FINITE-CELL ERROR OF ELECTRONIC STOPPING: WHAT THE SHARP CUTOFF ASSUMES

A periodic cubic cell of side L holds no momentum transfer ħk with 0 < k < 2π/L. For a projectile of speed v in an electron gas of plasma frequency ωp, this gives a simple estimate of the finite-cell error: if L < 2πv/ωp, the stopping number comes out too small by

Δ₀ = ln[2πv/(ωp L)].

The estimate rests on an assumption about the transfers that the cell does hold. It treats them as a continuum that starts sharply at k = 2π/L, although they form a lattice of separate points. This page drops that assumption and keeps the rest. The first correction is a pure number c, and the error becomes Δ₀ − c.

1. Premises and conventions

We use SI units. The projectile is a point charge e with constant, non-relativistic speed v. The target is a homogeneous electron gas of density n₀, with ωp² = n₀e²/(ε₀m), where m is the electron mass. It responds linearly, through the dielectric function ε(k,ω), and the motion is in its steady state. The electron states of the cell are sampled densely enough for ε to have its bulk value at each allowed k.

Stopping is averaged over all directions of v relative to the cell axes. The loss function is W(k,ω) = Im[−1/ε(k,ω)], which is odd in ω.

The stopping number is called Λ, because L is the cell side. It is defined by

S = S₀ Λ,  S₀ = e²ωp²/(4πε₀v²),

where S is the energy lost per unit path.

2. From the induced field to the stopping number

The induced field at the projectile gives, in an infinite medium,

S = (e²/(ε₀v)) ∫ d³k/(2π)³ · (k·v)/k² · W(k, k·v).

Take one k and average over the direction of v. With k·v = kvμ, where μ is uniform between −1 and 1,

⟨(k·v) W(k, k·v)⟩ = (1/(kv)) ∫₀^{kv} ω W(k,ω) dω.

The f-sum rule says that the same integral taken to infinite frequency is πωp²/2. Let F(k) be the fraction of it collected below ω = kv. Then

Λ_bulk = ∫₀^∞ F(k) dk/k.

To obtain F explicitly, put all the strength at each k into one undamped excitation of frequency ω_k, with

ω_k² = ωp² + (ħk²/2m)².

The excitation counts when ω_k < kv. So F = 1 for k₋ < k < k₊ and F = 0 outside, where k₋ and k₊ are the two positive roots of ω_k = kv. For ħωp ≪ mv² they tend to

k₋ = ωp/v,  k₊ = 2mv/ħ,

and Λ_bulk = ln(k₊/k₋) becomes ln[2mv²/(ħωp)].

3. Where the assumption enters

In the periodic cell the projectile has an image in every cell. Its potential therefore contains only the wave vectors G = (2π/L)n, where n is a triple of integers. The term n = 0 is removed by the neutralising background. The integral over d³k/(2π)³ turns into a sum over G divided by L³, and the steps of section 2 give

Λ_cell = (1/4π) Σ′ F(2π|n|/L)/|n|³.

The prime means n ≠ 0. Up to here nothing has been said about a cutoff.

The sharp-cutoff estimate now replaces this sum by an integral:

Λ_cell → ∫ F(k) dk/k, taken from k = 2π/L upwards.

This is the assumption. If 2π/L > k₋, the missing piece is the integral of dk/k from k₋ to 2π/L, which is Δ₀.

The first shell shows what the replacement loses. Six vectors have |n| = 1, and together they contribute 6/(4π) = 0.477 to Λ_cell. The continuum that starts at |n| = 1 has collected nothing at that point.

4. Dropping the assumption

Keep 2π/L > k₋, so that every nonzero G below k₊ has F = 1. Define

A(x) = (1/4π) Σ 1/|n|³, over 0 < |n| ≤ x.

Then Λ_cell = A(X) with X = k₊L/(2π).

To find A at large x, count lattice points. Give each point a unit cube. The number of nonzero points within radius x is then N(x) = 4πx³/3 + E(x), where |E| is at most a constant times x² for x ≥ 1. Summation by parts gives

A(x) = (1/4π) [ N(x)/x³ + 3 ∫₁^x N(y)/y⁴ dy ]
  = ln x + 1/3 + E(x)/(4πx³) + (3/4π) ∫₁^x E(y)/y⁴ dy.

The last integral converges, so

A(x) = ln x + c + O(1/x).

The continuum replacement gives ln x alone. The constant c is therefore the first correction, and the terms after it vanish as X grows.

5. The value of c

A power-law damping factor |n|^(−η) with small η > 0 makes the full sum converge. Summation by parts with the large-x form of A gives

(1/4π) Σ′ |n|^(−3−η) = 1/η + c + (terms that vanish with η).

So we need the lattice sum Z(s) = Σ′ |n|^(−2s) near s = 3/2, where s = (3 + η)/2.

Step 1. Write each term as a Gaussian integral. With θ(t) = Σ exp(−πj²t), summed over all integers j,

Γ(s) π^(−s) Z(s) = ∫₀^∞ t^(s−1) [θ(t)³ − 1] dt.

Step 2. Split the integral at t = 1. Below 1, use the Poisson summation result θ(t) = t^(−1/2) θ(1/t) and substitute u = 1/t. This yields

Γ(s) π^(−s) Z(s) = 1/(s − 3/2) − 1/s + ∫₁^∞ [u^(s−1) + u^(1/2−s)] [θ(u)³ − 1] du.

Step 3. Expand about s = 3/2. There 1/(s − 3/2) = 2/η, and

π^s/Γ(s) = 2π [1 + (η/2)(ln π − ψ(3/2)) + …],

where ψ is the digamma function. Divide Z by 4π and remove 1/η:

c = ½ [ ln π − ψ(3/2) − 2/3 + J ],
J = ∫₁^∞ (u^(1/2) + 1/u) [θ(u)³ − 1] du.

The integral is J = 0.167, and the constant is

c = 0.3041.

As a check, add up the lattice points directly. All n with 0 < |n| < 12.5 give A − ln x = 0.3056 at x = 12.5.

6. The corrected error

Subtract Λ_cell = ln[k₊L/(2π)] + c from Λ_bulk = ln(k₊/k₋). The upper limit k₊ cancels, and

Δ = Λ_bulk − Λ_cell = ln[2πv/(ωp L)] − c.

Three consequences follow.

• The correction has the same value for every speed, density and cell side that meets the premises. At fixed L and ωp, its share of Δ₀ falls as v rises.

• The cell acts like a sharp cutoff at e^(−c) · 2π/L = 0.738 · 2π/L, which lies below its shortest nonzero wave vector.

• The error changes sign at L = e^(−c) · 2πv/ωp. Between this side and 2πv/ωp, the cell gives too much stopping, although it still lacks all transfers below 2π/L.

The excess ends at L = 2πv/ωp. Just beyond that side, the six shortest G fall below k₋ and drop out of the sum. Λ_cell − Λ_bulk then jumps from c to c − 6/(4π) = −0.173.

7. Size for 500 keV protons in a free-electron metal

Take a run with protons of 500 keV in a model free-electron metal with an assumed density n₀ = 2 × 10²³ cm⁻³. The values below belong to this model.

Proton speed: v = 9.79 × 10⁶ m/s
Plasmon energy: ħωp = 16.6 eV
Limiting side: 2πv/ωp = 2.44 nm
Bulk stopping number: Λ_bulk = 4.18
Stopping scale: S₀ = 9.57 eV/nm

For a cell of side 1.2 nm, the sharp cutoff predicts a shortfall Δ₀ = 0.709. The lattice sum predicts Δ = 0.404. The correction thus removes 43 % of the estimated error.

In terms of the bulk stopping number, the shortfall drops from 16.9 % to 9.67 %. In terms of energy loss, c amounts to 2.91 eV/nm. Anyone who repairs the result of this cell by adding S₀Δ₀ adds that much too much.

Other sides at the same speed and density:

L = 0.8 nm: Δ₀ = 1.11, Δ = 0.810
L = 1.2 nm: Δ₀ = 0.709, Δ = 0.404
L = 1.6 nm: Δ₀ = 0.421, Δ = 0.117
L = 2.0 nm: Δ₀ = 0.198, Δ = −0.106

In the last line Δ is negative. The sharp cutoff still calls for an upward repair there, while the lattice sum calls for a downward one. The change of sign lies at L = 1.80 nm.

The large-X form enters these values through X = k₊L/(2π), which is 21.5 for the smallest cell in the list. That is larger than the radius used in the direct sum of section 5.

The lattice-sum error runs below the sharp-cutoff estimate by the constant c and turns negative before L reaches 2πv/ωp = 2.44 nm, where it jumps to a positive value as the six shortest G drop out. Both curves show Λ_bulk − Λ_cell against the cell side, for protons of 500 keV and n₀ = 2 × 10²³ cm⁻³.

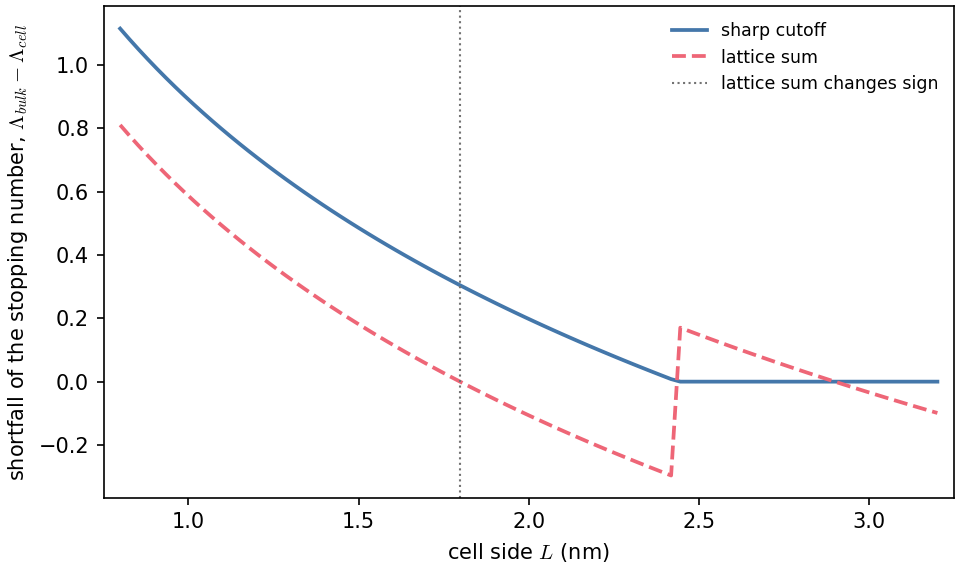

8. Using the formula

Use S_bulk = S_cell + S₀ {ln[2πv/(ωp L)] − c} when all of these hold:

• the cell is cubic and L < 2πv/ωp;
• the target is a homogeneous gas in linear response, in the steady state;
• the single undamped excitation of section 2 describes the gas, and ε has its bulk value at each allowed k;
• the stopping is averaged over the direction of travel relative to the cell axes;
• ħωp ≪ mv² and k₊L/(2π) ≫ 1.

The direction average cannot be left out of this derivation. For one fixed direction, the undamped excitation responds only where G·v = ω_G, so the sum over G is a set of infinitely narrow peaks. The average turns these peaks into the finite weights F(G).